\section*{A wrong steady state in etching by logarithmic oxidation: the negative residual oxide}

\subsection*{Model and notation}

One cycle is an oxidation of duration $t$ followed by an oxide removal step. Premises:
\begin{itemize}
\item The metal is flat and carries a uniform oxide of thickness $x\ge 0$.
\item During oxidation, with $s$ the elapsed time and $k$, $L$ positive constants,
\begin{equation}
\frac{dx}{ds}=k\,e^{-x/L}. \label{eq:rate}
\end{equation}
Oxide left from earlier cycles inhibits growth in the same way as fresh oxide.
\item The removal step takes off a fixed oxide thickness $r>0$, or the whole film if that is thinner. It does not attack the metal.
\item Growing an oxide thickness $g$ consumes a metal thickness $g/\beta$, with constant volume ratio $\beta$.
\end{itemize}

Let $y_n$ be the residual oxide after $n$ cycles and $x_n$ the thickness after the next oxidation. Define
\begin{equation}
a=\frac{kt}{L},\qquad q=e^{-r/L},\qquad u_n=e^{y_n/L}.
\end{equation}
By \eqref{eq:rate}, $e^{x/L}$ grows at the constant rate $k/L$. Hence
\begin{equation}
e^{x_n/L}=u_n+a, \label{eq:ox}
\end{equation}
and the oxide grown in one cycle on a residual $y$ is
\begin{equation}
g(y)=L\ln\!\left(1+a\,e^{-y/L}\right). \label{eq:growth}
\end{equation}

Wanted: the steady residual $y_*$, the steady metal etch per cycle $E_*=g(y_*)/\beta$, and the memory factor $m$, defined as $dy_{n+1}/dy_n$ at $y_*$ (taken from above if $y_*=0$).

Setting: a model metal standing for tungsten oxidised near room temperature. Assumed parameters: $k=0.5$~nm/s, $L=0.25$~nm, $r=0.8$~nm, $\beta=3$. The oxidation time is $t=2$~s, so $a=4$. All numerical results below are those of this model.

\subsection*{The attempt (wrong)}

Subtract the full removal in each cycle:
\begin{equation}
y_{n+1}=x_n-r
\quad\Longleftrightarrow\quad
u_{n+1}=q\,(u_n+a). \label{eq:lin}
\end{equation}
This map is linear in $u$. Its fixed point is
\begin{equation}
u_w=\frac{qa}{1-q}=\frac{a}{e^{r/L}-1},\qquad
y_w=L\ln\frac{kt/L}{e^{r/L}-1}. \label{eq:fix}
\end{equation}
Insert the numbers and accept the outcome as the steady residual:
\begin{equation}
y_*=y_w=-0.443\ \text{nm}.\qquad\text{(wrong)} \label{eq:bad}
\end{equation}
Then \eqref{eq:growth} gives $g(y_w)=r$, and the etch per cycle comes out as
\begin{equation}
E_w=\frac{r}{\beta}=0.267\ \text{nm}.\qquad\text{(wrong)} \label{eq:Ew}
\end{equation}
The slope of the map is $dy_{n+1}/dy_n=u_n/(u_n+a)$, which at $u_w$ gives
\begin{equation}
m_w=e^{-r/L}=0.0408.\qquad\text{(wrong)}
\end{equation}
Wrong conclusion: the removal step sets the etch per cycle, the oxidation time has no effect on it, and each cycle passes a fraction of any small disturbance to the next.

\subsection*{The symptom}

\begin{enumerate}
\item \emph{Sign.} The thickness in \eqref{eq:bad} violates $x\ge0$. It cannot be read as a recess into the metal, because the removal step does not attack the metal.

\item \emph{Oxide balance.} In a steady state, oxide removed equals oxide grown. The growth \eqref{eq:growth} decreases with $y$, so for $y\ge0$ it is largest on bare metal:
\begin{equation}
g(y)\le g_0=L\ln(1+a)=0.402\ \text{nm}. \label{eq:bound}
\end{equation}
The attempt removes 0.8~nm per cycle, more than any cycle can grow. The surplus comes from putting a negative thickness into \eqref{eq:rate}: oxidation then starts at the rate $k/u_w$, which is 5.88 times the bare-metal rate.

\item \emph{Limit of no oxidation.} As $t\to0$, $g_0\to0$ and etching must stop. Yet \eqref{eq:Ew} stays at $r/\beta$, while $y_w\to-\infty$.
\end{enumerate}

\subsection*{The faulty line}

The fault is \eqref{eq:bad}. The map \eqref{eq:lin} holds under the condition $x_n\ge r$. At its fixed point $x_n=y_w+r$, so the condition reads $y_w\ge0$. Here $y_w+r=0.357$~nm: the attempt takes 0.8~nm from a film thinner than that.

The algebra of \eqref{eq:fix} is sound, but the fixed point lies outside the domain of the map. A negative $y_w$ signals that the film is cleared, and the residual must be set to zero.

\subsection*{The mended derivation}

Stop the removal at the metal:
\begin{equation}
y_{n+1}=\max(0,\;x_n-r).
\end{equation}
With \eqref{eq:ox} and $qa=(1-q)u_w$ this becomes
\begin{equation}
u_{n+1}=\max\bigl[1,\;u_w+q\,(u_n-u_w)\bigr]. \label{eq:map}
\end{equation}
Start from any $y_0\ge0$, that is $u_0\ge1$. There are two cases.

\emph{Case $u_w\ge1$.} The second argument in \eqref{eq:map} is a weighted mean of $u_n$ and $u_w$, both at least 1. The floor does not act, and $u_n-u_w$ is multiplied by $q$ in each cycle.

\emph{Case $u_w<1$.} The sequence falls towards $u_w$ until it meets the floor at 1. It stays there, since $u_w+q(1-u_w)<1$.

Both cases are covered by
\begin{equation}
u_n=\max\bigl[1,\;u_w+q^n(u_0-u_w)\bigr]. \label{eq:sol}
\end{equation}
The boundary $u_w=1$ is equivalent to $g_0=r$, and to $t=t_c$ with
\begin{equation}
t_c=\frac{L}{k}\left(e^{r/L}-1\right).
\end{equation}
Let $n\to\infty$ in \eqref{eq:sol} and insert the result in \eqref{eq:growth}:
\begin{equation}
y_*=\max\!\left[0,\;L\ln\frac{kt/L}{e^{r/L}-1}\right], \label{eq:ystar}
\end{equation}
\begin{equation}
E_*=\frac{1}{\beta}\min\!\left[r,\;L\ln\!\left(1+\frac{kt}{L}\right)\right]. \label{eq:Estar}
\end{equation}
For $t>t_c$ a residual remains and removal limits the etch. For $t<t_c$ each steady cycle ends on bare metal and oxidation limits the etch.

\emph{Memory for $t\ge t_c$.} Put $\delta_n=y_n-y_*$. Dividing $u_{n+1}-u_w=q(u_n-u_w)$ by $u_w$ gives
\begin{equation}
e^{\delta_{n+1}/L}-1=e^{-r/L}\left(e^{\delta_n/L}-1\right).
\end{equation}
To first order in $\delta_n/L$, thickness deviations therefore decay by $m=e^{-r/L}$ per cycle.

\emph{Memory for $t<t_c$.} One cycle clears the film if $x_n\le r$, which by \eqref{eq:ox} means
\begin{equation}
y_n\le y_c=L\ln\!\left(e^{r/L}-a\right).
\end{equation}
Here $y_c>0$, because $a<e^{r/L}-1$. All residuals between 0 and $y_c$ are mapped to zero, so $m=0$. A general starting film $y_0>0$ is gone once $q^n(u_0-u_w)\le1-u_w$, that is after
\begin{equation}
N=\left\lceil\frac{L}{r}\,\ln\frac{u_0-u_w}{1-u_w}\right\rceil \label{eq:N}
\end{equation}
cycles, where $\lceil\cdot\rceil$ rounds up to an integer. From then on the oxide thickness carries no trace of $y_0$.

\subsection*{Size of the error in the model}

The threshold is $t_c=11.8$~s, so $t=2$~s lies in the oxidation-limited range.

\emph{Residual.} It is zero, in place of $-0.443$~nm.

\emph{Etch per cycle.} From \eqref{eq:Estar}, $E_*=0.134$~nm, in place of 0.267~nm. The relative excess is
\begin{equation}
\frac{E_w-E_*}{E_*}=\frac{r}{L\ln(1+kt/L)}-1\qquad(t<t_c),
\end{equation}
here 99\,\%. It diverges as $t\to0$ and vanishes at $t_c$. In the table $E_w=0.267$~nm for every row.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t$ (s) & $y_w$ (nm) & $y_*$ (nm) & $E_*$ (nm) & excess (\%) \\
\hline
0.5 & $-0.790$ & 0 & 0.058 & 362 \\
2 & $-0.443$ & 0 & 0.134 & 99 \\
8 & $-0.096$ & 0 & 0.236 & 13 \\
30 & $0.234$ & 0.234 & 0.267 & 0 \\
\hline
\end{tabular}
\end{center}

In the last row $t>t_c$, so \eqref{eq:fix} and \eqref{eq:ystar} agree.

The plot below shows the steady etch per cycle $E_*$ against the oxidation time, together with the bare-metal bound $g_0/\beta$ and the wrong value $E_w$, for $k=0.5$~nm/s, $L=0.25$~nm, $r=0.8$~nm and $\beta=3$. Below $t_c=11.8$~s, $E_*$ follows the bound, and $E_w$ lies above anything one oxidation can deliver. Beyond $t_c$ the bound keeps rising, but removal holds $E_*$ at $r/\beta=0.267$~nm, so only there does the attempt give the right etch.

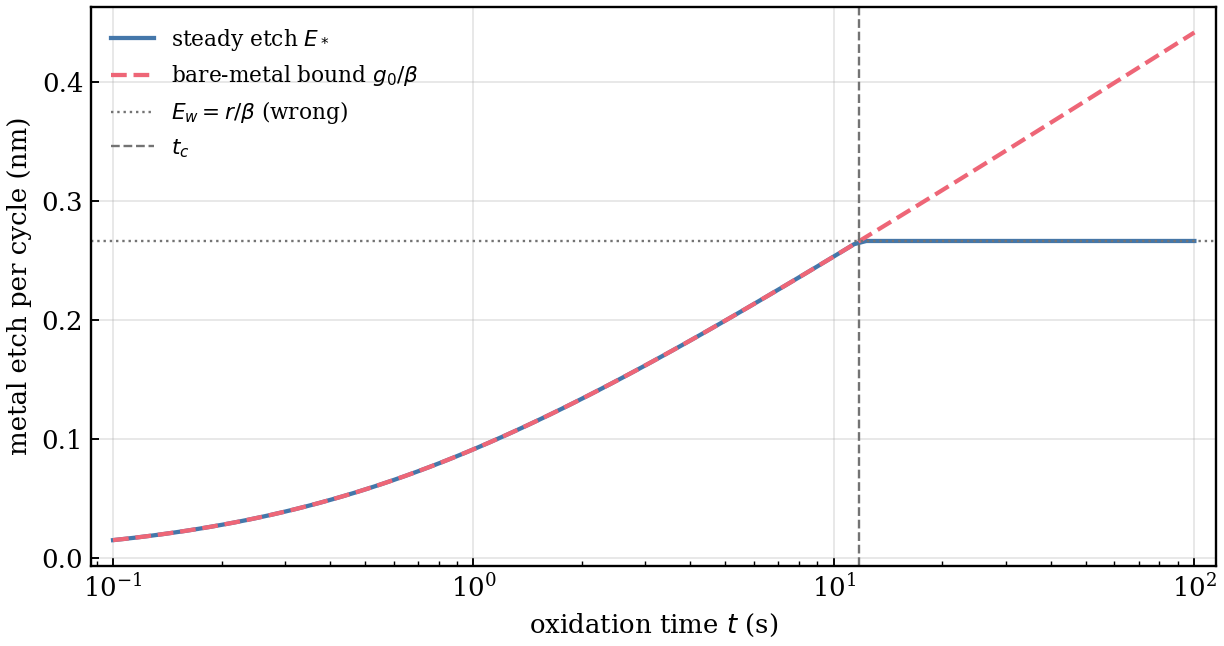

\emph{Memory.} At $t=2$~s the factor is $m=0$, in place of 0.0408. Any residual up to $y_c=0.756$~nm is erased in one cycle. An assumed starting oxide of 2~nm falls to 1.20~nm, then to 0.408~nm, then to zero, in agreement with $N=3$ from \eqref{eq:N}.

\emph{Etch depth.} Take a target of 10~nm of metal, starting from a bare surface, with $t=2$~s. The wrong etch per cycle prescribes 38 cycles. These remove 5.10~nm and leave the etch 4.90~nm short. Reaching the target takes 75 cycles.